Appendix A. The static Debye–Waller factor and the Krivoglaz classes of defects

A.1 Definitions and statement

Scattering is kinematic and the defects are static. The reference crystal consists of identical atoms of unit scattering amplitude at positions r_s, with volume v per atom. Q is a reciprocal-lattice vector, of length 2π divided by the spacing of the reflecting planes, for which all atoms scatter in phase. A defect displaces an atom at relative position r by u(r) and so shifts its phase by φ(r) = Q·u(r). The displacements due to different defects add to a total U_s. A defect may also remove from the lattice the atoms within a volume V₀ around its centre, as an amorphous precipitate does. For loops and dislocations V₀ = 0.

Put a_s = exp(iQ·U_s) for an atom that is present and a_s = 0 for one that is removed. With ⟨…⟩ the average over defect positions, define

F = ⟨a_s⟩,   G(x) = ⟨a_s a_s′*⟩,   |G(x)| = exp[−T(x)],   (A1)

where x = r_s − r_s′. The phase of F is absorbed into the positions of an average lattice, which is taken to be periodic and to which Q refers. At a small offset q from Q, with the displacement phases evaluated at Q, the mean intensity is the sum of G(x) exp(iq·x) over all pairs of atoms.

If G tends to a nonzero constant at large x, that constant gives a Bragg peak as sharp as that of the perfect crystal, and the decaying remainder gives diffuse scattering. This defines class I. If G decays to zero, a broadened line replaces the sharp peak. This defines class II.

For independent defects at a concentration c ≪ 1 per site, both derivations give

|F| = exp(−L − nV₀),
L = c Σ_j [1 − cos(Q·u_j)] = n ∫ [1 − cos φ(r)] d³r.   (A2)

Here n = c/v is the number density, u_j is the displacement caused by a defect at site j, and the integral is the continuum form of the sum. Both omit the volume V₀. L is an exponent of the amplitude; the Bragg intensity of class I carries the factor |F|².

A.2 Displacement fields

The matrix is linearly elastic and isotropic, with shear modulus μ and Poisson ratio ν, and the fields are those of an unbounded medium. The z axis lies along Q, t is the cosine of the polar angle, and w = u_z, so that φ = Qw. The compact defects treated here are axially symmetric about Q and have a far field w = A(t)/r².

Precipitate. An oxide particle is modelled as an amorphous sphere of radius R, volume V₀ = 4πR³/3, bulk modulus K_p and stress-free linear misfit ε_T > 0. The matrix displacement is radial, of magnitude εR³/r², and produces the radial stress −4με at the interface. The particle has the uniform linear strain ε and the pressure 3(ε_T − ε)K_p. Balance of the normal stress gives

ε = K_p ε_T/(K_p + 4μ/3),   w = εR³t/r² for r > R.   (A3)

Loop. A circular prismatic loop of radius R has its Burgers vector, of length b, along its normal and along Q. At r ≫ R it acts as the force dipole M_kl = πR²b(λδ_kl + 2μδ_kz δ_lz), with λ = 2μν/(1 − 2ν). Kelvin's Green function is H_ik = [(3 − 4ν)δ_ik + r_i r_k/r²]/[16πμ(1 − ν)r]. The displacement u_i = −M_kl ∂_l H_ik, summed over repeated indices, has the far-field amplitude

A(t) = bR² t(1 − 2ν + 3t²)/[8(1 − ν)].   (A4)

By linearity and scaling the full field has the form w = b f(r/R). We take f to be bounded. Together with the far field, this implies |w| ≤ f₀bR²/r² for some constant f₀.

Straight dislocations. Screw dislocations parallel to Q thread a cylinder of radius D with areal density n_d, and both signs are equally probable. Each gives w = ±bϑ/2π, where ϑ is the azimuth about the line. The Burgers vector is a lattice translation, so Qb = 2πm with m a positive integer, and exp(iφ) = exp(±imϑ) is single-valued. In (A2), n d³r becomes n_d d²r. A single atom is placed on the axis and a pair symmetrically about it, in a plane normal to it, so the results describe the central part of the cylinder.

A.3 First derivation: product over lattice sites

Factorisation. Give each site j of a finite crystal an occupation number c_j, equal to 1 with probability c and to 0 otherwise, independently of all other sites. Let h_j = exp(iφ_j) − 1, or h_j = −1 if a defect at j removes the atom considered. Since displacements add, phase factors multiply, and a_s = Π_j (1 + c_j h_j). The average of a product of independent factors is the product of their averages:

F = Π_j (1 + c h_j).   (A5)

The V₀/v sites that remove the atom contribute a factor 1 − c each, which gives exp(−nV₀) as c → 0 at fixed n. For each remaining site,

|1 + c h_j|² = 1 − X_j,   X_j = 2c(1 − c)(1 − cos φ_j).

These sites contribute exp(−L_c) to |F|, with L_c = −(1/2) Σ_j ln(1 − X_j). Now X ≤ −ln(1 − X) ≤ X/(1 − X) for 0 ≤ X < 1, and 1 − X_j ≥ (1 − 2c)². For c < 1/2 it follows that

(1 − c)L ≤ L_c ≤ (1 − c)L/(1 − 2c)²,   (A6)

with L the sum in (A2). Thus L_c/L → 1 as c → 0, whatever the size of the phases. This proves (A2), and it shows that L_c and L converge or diverge together.

Convergence and class I. Suppose that the phase falls off as r⁻ᵖ, with p > 0, and that the defect positions range over d dimensions. Any bounded region contributes a finite amount to L, since 1 − cos φ ≤ 2. Far away, 1 − cos φ tends to φ²/2 and the radial integrand is proportional to r^(d−1−2p). The integral converges for 2p > d and diverges for 2p ≤ d. Precipitates and loops have d = 3 and p = 2, so L stays finite in an infinite crystal.

For a pair of atoms, with factors h and h′, the quantity 1 + h in the product is replaced by (1 + h)(1 + h′*). Hence h is replaced by h + h′* + hh′*. In the dilute limit ln F = c Σ_j h_j, so the first two terms give |F|², and

G(x) = |F|² exp[n ∫ h(r + x) h*(r) d³r].   (A7)

Outside V₀ we have |h|² = 2(1 − cos φ), so a finite L makes h square-integrable. The overlap of two square-integrable functions vanishes as they are shifted apart. Therefore G → |F|² and T → 2(L + nV₀): precipitates and loops belong to class I.

Strong distortion. First let the far field A(t)/r² hold at all r. Along each direction the substitution y = Q|A|/r² gives

∫₀^∞ [1 − cos(QA/r²)] r² dr = (1/2)(Q|A|)^(3/2) J,
J = ∫₀^∞ (1 − cos y) y^(−5/2) dy.

To find J, write y^(−5/2) as the integral of s^(3/2) exp(−sy)/Γ(5/2) over s > 0. The integral of (1 − cos y) exp(−sy) over y > 0 is 1/[s(1 + s²)], and so

J = [1/Γ(5/2)] ∫₀^∞ s^(1/2) ds/(1 + s²) = (π/√2)/(3√π/4) = (2/3)√(2π).

Integration over the solid angle Ω yields

L_∞ = [√(2π)/3] n Q^(3/2) ∫ |A|^(3/2) dΩ.   (A8)

For the full loop field, measure distance by the variable ξ = r/[R√(Qb)]. The volume element supplies the factor R³(Qb)^(3/2). As Qb → ∞ at fixed ξ, the phase tends to its far-field form, while 1 − cos φ stays below the smaller of 2 and f₀²/(2ξ⁴). That bound is integrable in three dimensions. By dominated convergence L/L_∞ → 1, and (A4) gives

L ≈ C nR³(Qb)^(3/2) for Qb → ∞,
C = [4π√(2π)/3] ∫₀¹ [t(1 − 2ν + 3t²)/(8(1 − ν))]^(3/2) dt.   (A9)

The exponent 3/2 thus expresses the volume within the distance R√(Qb), at which the phase has fallen to order unity.

Precipitate at any strength. Define η = QεR, the largest phase at the interface. The angular average of cos(yt) is (sin y)/y. With y = ηR²/r², the integral over r > R becomes

L/(nV₀) = (3/2) η^(3/2) ∫₀^η [1 − (sin y)/y] y^(−5/2) dy.   (A10)

For small η the bracket tends to y²/6. For large η, write the integral as one from zero to infinity, equal to (2/5)J, minus its tail. The two forms are

L/(nV₀) ≈ η²/2 for η → 0,
L/(nV₀) = [2√(2π)/5] η^(3/2) − 1 + δ.   (A11)

The remainder δ is (3/2)η^(3/2) times the integral of y^(−7/2) sin y from η to infinity. The second mean-value theorem bounds it by |δ| ≤ 3/η².

Straight dislocations and class II. The sites are now atomic columns, each occupied by either sign with probability c/2. The factor per column is real and equals 1 − c(1 − cos φ), so the dilute limit again gives (A2). Since cos mϑ averages to zero around the axis,

L = n_d ∫₀^D r dr ∫ (1 − cos mϑ) dϑ = π n_d D².   (A12)

L equals the mean number of dislocations and diverges with the size of the crystal.

A phase common to two atoms cancels in G, so the class has to be found from T. For a pair, φ is replaced by mψ, where ψ is the angle that the pair subtends at the dislocation. For a line at distance r > x/2 from the axis, and at azimuth α from the direction of the pair, tan ψ = xr sin α/(r² − x²/4). At fixed m and r > x,

1 − cos mψ = m²x² sin²α/(2r²) + O(x⁴/r⁴).

Lines with r < x contribute at most 2πn_d x² to T. Integration over the rest gives, for x ≪ D,

T(x) = (π/2) m² n_d x² [ln(D/x) + O(1)].   (A13)

Moreover, ψ depends on position through r/x and α. The lines within the disc that has the pair as its diameter therefore contribute κn_d x² to T, with κ > 0 fixed by m. All other contributions are non-negative, so G ≤ exp(−κn_d x²) for every x < 2D. No constant part survives at large x, and the dislocations belong to class II.

A.4 Second derivation: master equation for the displacement

Evolution with density. This route follows the probability distribution of the displacement while defects are added to a finite continuous body. Let P(W; n) dW be the probability that a chosen atom is still present and has a total displacement along Q within dW of W. Without defects, P(W; 0) = δ(W). Let g(w) dw be the volume of those defect positions, outside V₀, that displace the atom by an amount within dw of w.

Raise the density by dn, placing the new defects independently of the old ones. To first order in dn, the displacement jumps by w with probability g(w) dw dn, and the atom is removed with probability V₀ dn. Two simultaneous events have a probability of order dn². The balance of gains and losses is

∂P/∂n = ∫ g(w)[P(W − w) − P(W)] dw − V₀P(W).   (A14)

The operator on the right commutes with translations of W, so plane waves diagonalise it. The amplitude F = ∫ P exp(iQW) dW is one such component. Multiplying (A14) by exp(iQW), integrating, and shifting W by w in the gain term gives

∂F/∂n = −[V₀ + ∫ g(w)(1 − exp(iQw)) dw] F.

With F = 1 at n = 0, the modulus of the solution is exp(−L − nV₀), where

L = n ∫ g(w)(1 − cos Qw) dw.   (A15)

The volume g(w) dw contains g(w) dw/v sites, and n = c/v. Hence (A15) is the result (A2).

Let V(w), for w > 0, be the volume outside V₀ in which the magnitude of the single-defect displacement along Q exceeds w. Write 1 − cos Qw as the integral of Q sin Qw′ from 0 to |w| and exchange the integrations:

L = nQ ∫₀^∞ V(w) sin(Qw) dw.   (A16)

The problem is reduced to the volumes enclosed by surfaces of constant displacement.

Convergence and class I. Distant defects produce small displacements, so the size of the crystal enters (A16) at small w. A field falling as r⁻ᵖ in d dimensions has V ∝ w^(−d/p) there, and the integrand goes as w^(1−d/p). The integral converges for d/p < 2 and diverges otherwise. For the far field of a compact defect, the surface of constant |w| lies at r = (|A|/w)^(1/2), and therefore

V(w) → βw^(−3/2) as w → 0,   β = (1/3) ∫ |A|^(3/2) dΩ.   (A17)

Here d/p = 3/2, and L is finite.

The relative displacement of two atoms obeys (A14) as well, with the difference of their two single-defect fields as the jump. As the atoms separate, the regions where this difference exceeds a given w become two disjoint copies of the region for one atom. Their volume tends to twice V(w), and the removal volume tends to twice V₀. By the triangle inequality, a difference can exceed w in magnitude only when at least one of its terms exceeds w/2 in magnitude, so the volume is bounded by twice V(w/2). Dominated convergence in (A16) then gives T → 2(L + nV₀), which is class I.

Strong distortion. Substitution of y = Qw in (A16) gives

L = nQ^(3/2) ∫₀^∞ [w^(3/2)V(w)] y^(−3/2) sin y dy,   w = y/Q.

The bound on the loop field in Section A.2 keeps the bracket bounded, and by (A17) the bracket tends to β as Q → ∞. The remaining factor is absolutely integrable. One integration by parts turns it into a Fresnel integral:

∫₀^∞ y^(−3/2) sin y dy = 2 ∫₀^∞ y^(−1/2) cos y dy = √(2π).

Thus L ≈ √(2π) nβQ^(3/2), in agreement with (A8). For the loop, (A4) makes β proportional to R³b^(3/2), with √(2π)β = CR³b^(3/2). This is the law (A9).

Precipitate at any strength. Put σ = w/(εR), which lies between 0 and 1. The displacement exceeds w in magnitude for |t| > σ and R < r < R(|t|/σ)^(1/2). Hence

V/V₀ = ∫ from σ to 1 of [(t/σ)^(3/2) − 1] dt = (2/5)σ^(−3/2) − 1 + (3/5)σ,

and (A16) becomes

L/(nV₀) = η ∫₀¹ [(2/5)σ^(−3/2) − 1 + (3/5)σ] sin(ησ) dσ.   (A18)

For small η this tends to η²(4/5 − 1/2 + 1/5) = η²/2. For large η the first term of the bracket gives [2√(2π)/5]η^(3/2). Both are the leading terms of (A11).

Straight dislocations and class II. Areas now take the place of volumes. Modulo b, the displacement of the atom on the axis is spread uniformly between −b/2 and b/2, so g = πD²/b. The cosine in (A15) runs through m whole periods and integrates to zero. This leaves L = πn_d D², as in (A12).

For a pair of atoms the jump in phase is ±mψ. By the inscribed-angle theorem, the points at which the pair subtends the angle ψ lie on two circular arcs of radius x/(2 sin ψ) through the two atoms. The area in which the angle exceeds ψ consists of two circular segments:

V(ψ) = x²(π − ψ + sin ψ cos ψ)/(2 sin²ψ).   (A19)

The arcs lie inside the cylinder for ψ > ψ_D = 2 arctan(x/2D). The counterpart of (A16) is

T = n_d m ∫₀^π V(ψ) sin(mψ) dψ.

Below ψ_D the area is at most πD², and since ψ_D ≤ x/D this range contributes at most (π/2)m²n_d x². Above ψ_D, (A19) gives V = πx²/(2ψ²) + O(x²) at small angles. The leading part of mV sin(mψ) is then πm²x²/(2ψ). Its integral from ψ_D to an angle of order unity is (π/2)m²x²[ln(D/x) + O(1)], which reproduces (A13).

In the form (A15) the integrand is non-negative, and by (A19) the angles above π/2 contribute a positive constant times n_d x². So G decays at least as fast as a Gaussian in x, which is class II.

A.5 Line width and model values

Width of the class II line. Define a coherence length x_c as the smaller root of

(π/2) m² n_d x_c² ln(D/x_c) = 1.   (A20)

As ln(D/x_c) → ∞ at fixed x/x_c, (A13) gives T → (x/x_c)². The two-dimensional Fourier transform of the limiting G is proportional to exp(−q²x_c²/4), with q normal to the lines. Its full width at half maximum is

Δq = 4√(ln 2)/x_c = 4m [(π/2)(ln 2) n_d ln(D/x_c)]^(1/2).   (A21)

Apart from the logarithm, the width is proportional to Qb√n_d. Along the lines G is constant, and the dislocations cause no broadening in that direction.

Model of SiO₂ precipitates in Czochralski silicon. The compiled elastic constants of Si (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. We define the isotropic matrix by their Voigt averages, μ = (C₁₁ − C₁₂)/5 + (3/5)C₄₄ = 68.0 GPa and K = C₁₁/3 + (2/3)C₁₂ = 97.8 GPa. Then ν = (K/2 − μ/3)/(K + μ/3) = 0.218.

The assumed model parameters are K_p = 35 GPa, ε_T = 0.02, Q = 50 nm⁻¹, v = 0.02 nm³ and a precipitate volume fraction nV₀ = 2 × 10⁻⁵. The values below belong to this model. Equation (A3) gives ε = 0.00557, and the two routes give the following results.

R (nm) | n (cm⁻³) | η | L/(nV₀), (A10) | L/(nV₀), (A18) | L
2 | 5.97 × 10¹⁴ | 0.557 | 0.1545 | 0.1545 | 3.09 × 10⁻⁶
20 | 5.97 × 10¹¹ | 5.57 | 12.19 | 12.19 | 2.44 × 10⁻⁴
100 | 4.77 × 10⁹ | 27.8 | 146.3 | 146.3 | 0.00293

For the smallest radius the weak form η²/2 gives 0.1550. For the largest, the strong form of (A11) without δ gives 146.3, and the Bragg intensity is multiplied by |F|² = 0.9941. At fixed volume fraction, (A11) makes L grow as R² for η ≪ 1 and as R^(3/2) for η ≫ 1.

The phase η alone determines L/(nV₀), and the plot follows the full result (A18) from the weak form η²/2 to the leading strong term [2√(2π)/5]η^(3/2), both of which lie above it. The points are the values of (A10) for R = 2, 20 and 100 nm at fixed Q = 50 nm⁻¹ and ε = 0.00557. The smallest and largest precipitates lie close to the two limiting laws, while the middle one falls in the crossover between them.

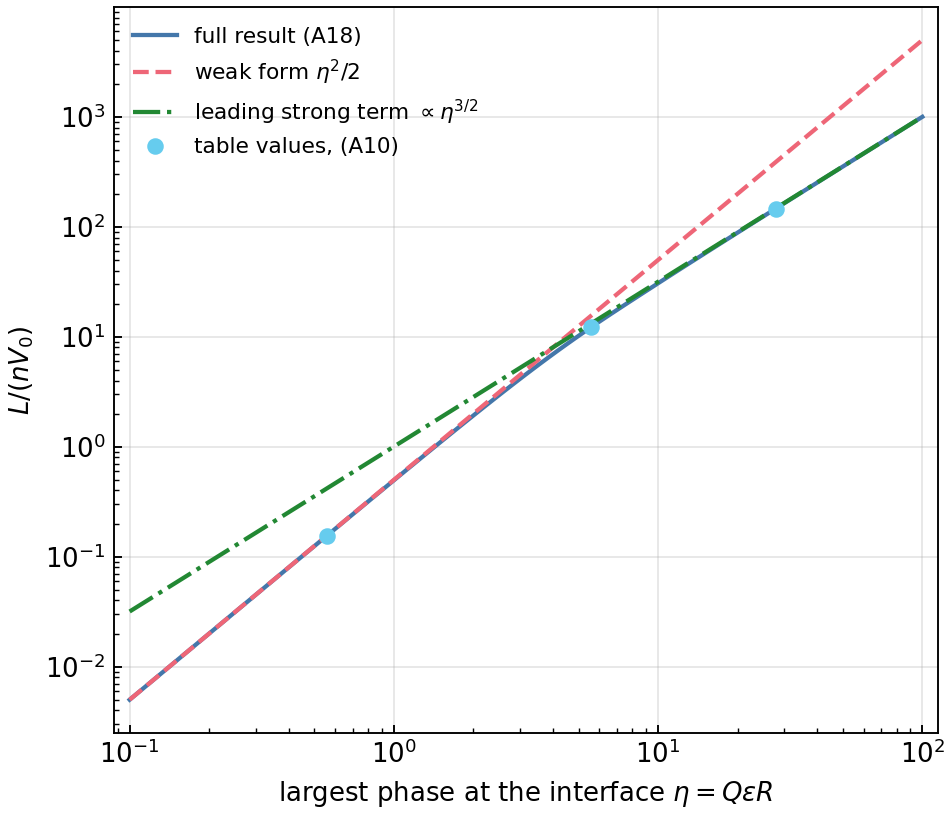

For prismatic loops in the same matrix, (A9) gives C = 0.942. For screw dislocations take an assumed density n_d = 10⁶ cm⁻², with D = 0.1 cm and m = 2. Then (A12) gives L = 3.14 × 10⁴, while (A20) gives x_c = 1570 nm and the leading-logarithm width (A21) is Δq = 0.00212 nm⁻¹.

A.6 What each route assumes

Common premises. Both routes use kinematic scattering, static defects, an average over uncorrelated positions, a periodic average lattice and additive displacement fields. Equation (A2) needs no elastic model. Isotropic elasticity without surface image fields enters through the fields of Section A.2. The loop law requires Qb → ∞, and its coefficient C refers to Q along the loop normal. The dislocation results refer to parallel screw lines of independent sign and position, with Qb = 2πm. Equation (A13) requires x ≪ D, and (A21) requires ln(D/x_c) ≫ 1.

The product route. Defects occupy discrete sites, with at most one on each, and the occupations are independent. Under these premises (A5) holds at any concentration. Diluteness enters when the logarithm is expanded, and (A6) bounds the resulting error. For the largest concentration in the table, c = 1.19 × 10⁻⁸, the relative difference between L_c and L is at most 3.58 × 10⁻⁸. Replacing the sum by an integral is a separate premise, made in evaluating L and T: the phase varies slowly from site to site.

The master-equation route. Defect positions form a Poisson process in a continuum, and adding a defect leaves the positions and fields of the others unchanged. Equation (A14) is then solved without an expansion in n. Diluteness is contained in the Poisson premise, which is the limit c → 0 of the site model at fixed n. The body is kept finite until the modulus of F has been taken, so that the total jump rate ∫ g dw is finite. The geometry of a defect enters L through V(w) alone, so two fields with the same V(w) have the same L.

Overlap and distribution. Independent positions allow precipitates to overlap, and both routes keep the fields additive when they do. The Poisson probability that another centre lies within 2R of a given one is 1 − exp(−8nV₀), equal to 1.60 × 10⁻⁴ in the model. Neither route takes the displacements to be Gaussian. A Gaussian distribution of the same variance, n ∫ w² d³r, would replace 1 − cos φ by φ²/2 and so give an upper bound on L. For precipitates that bound is nV₀η²/2, which exceeds L by a factor of 2.65 at the largest radius in the table.